I want the thickness X(t) of a glass that grows on silicon because a dopant oxide, B₂O₃ or P₂O₅, crosses it and gives up its oxygen to the silicon. I work with a planar layer at constant temperature and lay down four premises.

(a) The source holds the concentration of dissolved dopant oxide at the outer surface at C₀, counted in molecules per volume of glass.

(b) The dopant oxide crosses the glass by Fick diffusion with a constant diffusivity D.

(c) At the silicon it is reduced irreversibly at the rate kCᵢ per area. Here Cᵢ is its concentration on the glass side of the interface, and k is a constant with the dimension of a velocity. The dopant atoms set free leave the glass and do not change k.

(d) This reaction is the sole source of SiO₂, and no SiO₂ is removed. The glass holds a constant number n of SiO₂ units per volume, and the dissolved dopant oxide adds no volume.

Problem 1. How many dopant-oxide molecules N are consumed per volume of new SiO₂? How much dopant is set free, and how much silicon is used, when a thickness X has grown?

Solution. I write the dopant oxide as M₂O_z, with z = 3 for boron and z = 5 for phosphorus. One molecule brings z oxygen atoms and one SiO₂ unit needs two, so the balanced reactions are

2 B₂O₃ + 3 Si → 4 B + 3 SiO₂,
2 P₂O₅ + 5 Si → 4 P + 5 SiO₂.

Each SiO₂ unit costs 2/z molecules of dopant oxide. Hence

N = 2n/z, that is, N = (2/3)n for B₂O₃ and N = (2/5)n for P₂O₅.   (1)

Each molecule consumed frees two dopant atoms, so the number freed per area is Q = 2NX. In Q I count all of them, whether they dissolve in the silicon or stay at the interface. Each SiO₂ unit also takes one silicon atom. With n_Si atoms per volume in the crystal, the thickness of silicon used is w = (n/n_Si)X.

Problem 2. Set up the transport problem, and find the quasi-steady flux through a glass of thickness X.

Solution. I measure x from the outer surface toward the silicon, which begins at x = X(t). New SiO₂ forms at the interface and displaces the older glass as a rigid sheet. The glass is therefore at rest in this coordinate, and the concentration C(x,t) obeys

∂C/∂t = D ∂²C/∂x², with C(0,t) = C₀.   (2)

The molecules that diffuse up to the interface either react or remain dissolved in the newly made glass, so

−D ∂C/∂x = kCᵢ + Cᵢ dX/dt at x = X.   (3)

Those that react build glass at the rate given by

N dX/dt = kCᵢ.   (4)

By quasi-steady growth I mean that I drop the two storage terms, ∂C/∂t in (2) and Cᵢ dX/dt in (3). I bound the effect of this step in Problem 5. The profile is then a straight line, and one flux J both crosses the glass and feeds the reaction:

J = D(C₀ − Cᵢ)/X = kCᵢ.

Solving for Cᵢ, I get

f ≡ Cᵢ/C₀ = 1/(1 + kX/D),   (5)

J = C₀/(1/k + X/D).   (6)

I call 1/k the resistance of the interface and X/D that of the glass. They add in (6), and by (5) f is the interface's share of their sum.

Problem 3. Find the growth law.

Solution. Equation (4) says N dX/dt = J. I insert (6), multiply by D/N and separate the variables:

(X + D/k) dX = (DC₀/N) dt.

Starting from bare silicon, X = 0 at t = 0, the integral is X²/2 + (D/k)X = (DC₀/N)t. Doubling it gives the linear-parabolic law

X² + (2D/k)X = (2DC₀/N)t.   (7)

It holds under premises (a) to (d) and the quasi-steady step. I abbreviate

A = 2D/k, B = 2DC₀/N,

so that (7) reads X² + AX = Bt. The root that is not negative is

X = (A/2)[√(1 + 4Bt/A²) − 1].   (8)

If a glass of the same kind and of thickness X₀ is present at t = 0, the lower limit of the integral changes, and t is replaced by t + τ with τ = (X₀² + AX₀)/B.

The stoichiometry enters through N, which appears in B and not in A. For equal D, k, C₀ and n, equation (1) therefore gives P₂O₅ the same A as B₂O₃ and a B that is 5/3 times as large.

Problem 4. Find the early and late behaviour, the crossover between them, and the response of the thickness to each parameter.

Solution. For 4Bt/A² < 1 I expand the square root in (8):

X = (B/A)t − (B²/A³)t² + …, with B/A = kC₀/N.

The initial rate contains k and not D, because f tends to 1 for a thin glass and the interface sees the full concentration C₀.

For t → ∞ I write (8) as X = √(Bt + A²/4) − A/2, which shows that

X − √(Bt) → −A/2.

The leading term √(Bt) contains D and not k. Both terms on the left of (7) are positive for t > 0, so X lies below both (B/A)t and √(Bt).

I define the crossover by equal resistances, f = 1/2. It falls at

X_c = D/k = A/2, t_c = 3A²/(4B) = 3DN/(2k²C₀).

For the response I divide (7) by D, which gives X²/D + 2X/k = 2C₀t/N. I take the differential at fixed N and divide it by 2X(X/D + 1/k). With (5) the result is

d ln X = ½(1 − f) d ln D + f d ln k + ½(1 + f)(d ln C₀ + d ln t).   (9)

The slope of ln X against ln t is thus (1 + f)/2. It falls from 1 at the start through 3/4 at the crossover toward 1/2. Since Q and w are proportional to X, they follow (9) as well.

Problem 5. How far can the quasi-steady thickness lie from the thickness that the full equations (2) to (4) give?

Solution. I call the thickness of the full problem Y(t), with Y(0) = 0, and keep X for the solution (8). I follow the first moment of the profile,

S(t) = ∫ x C(x,t) dx, taken from x = 0 to x = Y.

I differentiate, allow for the moving upper limit, use (2) and integrate by parts:

dS/dt = Y [Cᵢ dY/dt + D ∂C/∂x] + D(C₀ − Cᵢ),

where the bracket is evaluated at the interface. By (3) the bracket equals −kCᵢ, and by (4) kCᵢ = N dY/dt. Therefore

dS/dt = DC₀ − N(Y + D/k) dY/dt.

Integrating from t = 0, where S = 0, and multiplying by 2/N, I find

Y² + AY + 2S/N = Bt.   (10)

This is (7) with one added term, which accounts for the dopant oxide stored in the glass. The outer surface is held at C₀ and the interface is a sink, so the maximum principle for the diffusion equation gives 0 ≤ C ≤ C₀. It follows that 0 ≤ S ≤ C₀Y²/2. With ε = C₀/N, equation (10) yields

Y² + AY ≤ Bt ≤ (1 + ε)Y² + AY.

The function X² + AX increases with X, so the left inequality gives Y ≤ X. The right side does not decrease if I replace AY by AY√(1 + ε), and it then has the form of the same function at Y√(1 + ε). Hence X ≤ Y√(1 + ε), and together

X/√(1 + ε) ≤ Y ≤ X.   (11)

The relative difference (X − Y)/X is at most 1 − 1/√(1 + ε), which is less than ε/2, at every time and for every D and k. Within premises (a) to (d), C₀ ≪ N is thus a sufficient condition for (7).

Problem 6. A borosilicate glass grows on bare silicon from BBr₃ and oxygen at 950 °C for 1800 s. Find its thickness, the boron set free and the silicon used. Decide which step limits the growth, bound the quasi-steady error, and find the time needed for 60 nm of glass.

Solution. I take the source reaction to be

4 BBr₃ + 3 O₂ → 2 B₂O₃ + 6 Br₂,

and I let it maintain C₀ as in (a). In keeping with (d), O₂ and Br₂ attack neither the silicon nor the glass in my model. The temperature enters through the values of the parameters. These are assumed round values, so the results belong to the model glass:

n = 2 × 10²² cm⁻³,
n_Si = 5 × 10²² cm⁻³,
C₀ = 10²¹ cm⁻³,
D = 10⁻¹³ cm²/s,
k = 10⁻⁷ cm/s.

From (1), N = (2/3)n = 1.33 × 10²² cm⁻³. The constants of the growth law are

A = 20 nm, B = 1.50 nm²/s, B/A = 0.0750 nm/s.

The crossover comes at X_c = 10 nm and t_c = 200 s. Equations (8) and (5), with Q = 2NX, give the course of the run:

t = 60 s:  X = 3.78 nm,  f = 0.725,  Q = 1.01 × 10¹⁶ cm⁻²
t = 300 s:  X = 13.5 nm,  f = 0.426,  Q = 3.59 × 10¹⁶ cm⁻²
t = 900 s:  X = 28.1 nm,  f = 0.263,  Q = 7.49 × 10¹⁶ cm⁻²
t = 1800 s:  X = 42.9 nm,  f = 0.189,  Q = 1.14 × 10¹⁷ cm⁻²

At the end of the run the glass carries 81.1 % of the total resistance, so diffusion of B₂O₃ is the slower step. By (9), the logarithmic sensitivity of X is then 0.41 to D, 0.19 to k, and 0.59 to C₀ or t. The interface still matters: the parabolic form √(Bt) would give 52.0 nm, which is 21 % above (8). The linear form (B/A)t would give 135 nm, more than three times the value from (8).

The plot below shows the thickness from (8) against time on logarithmic axes, together with the linear and parabolic forms, for A = 20 nm and B = 1.50 nm²/s. The thickness lies below both forms, approaching the linear one at early times and the parabolic one at late times. Its slope falls only gradually from 1 toward 1/2, so neither form is accurate near the crossover at t_c = 200 s.

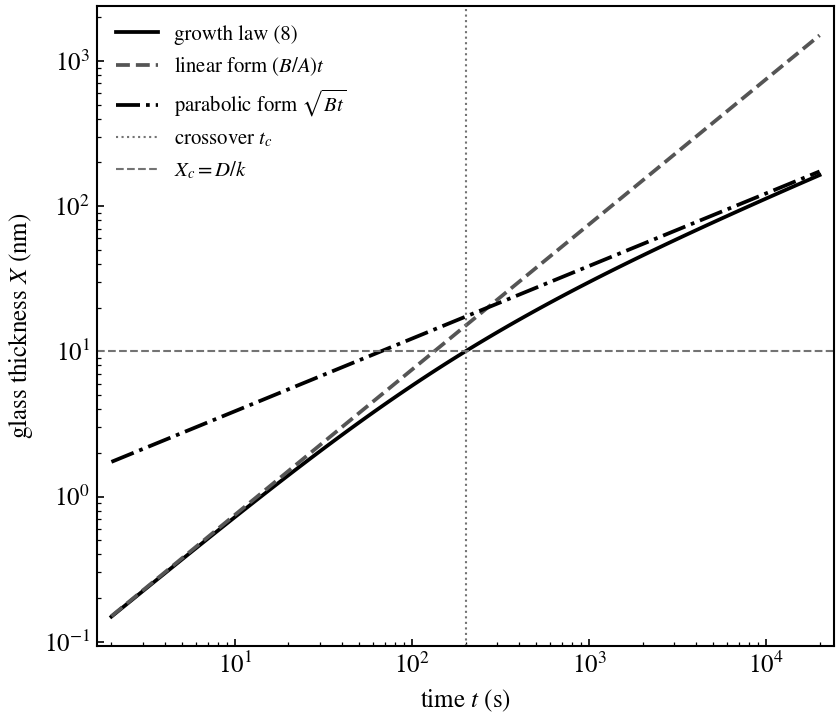

The storage parameter is ε = 0.075. By (11), the thickness of the full problem lies between 41.4 nm and 42.9 nm, at most 3.6 % below the quasi-steady value. The same relative bound applies to Q and w.

For a thickness of 60 nm, equation (7) gives the time directly as t = (X² + AX)/B = 3200 s.

After the stated 1800 s at 950 °C, the model borosilicate glass is 42.9 nm thick. Its growth has used 17.2 nm of silicon and has set free 1.14 × 10¹⁷ boron atoms per cm².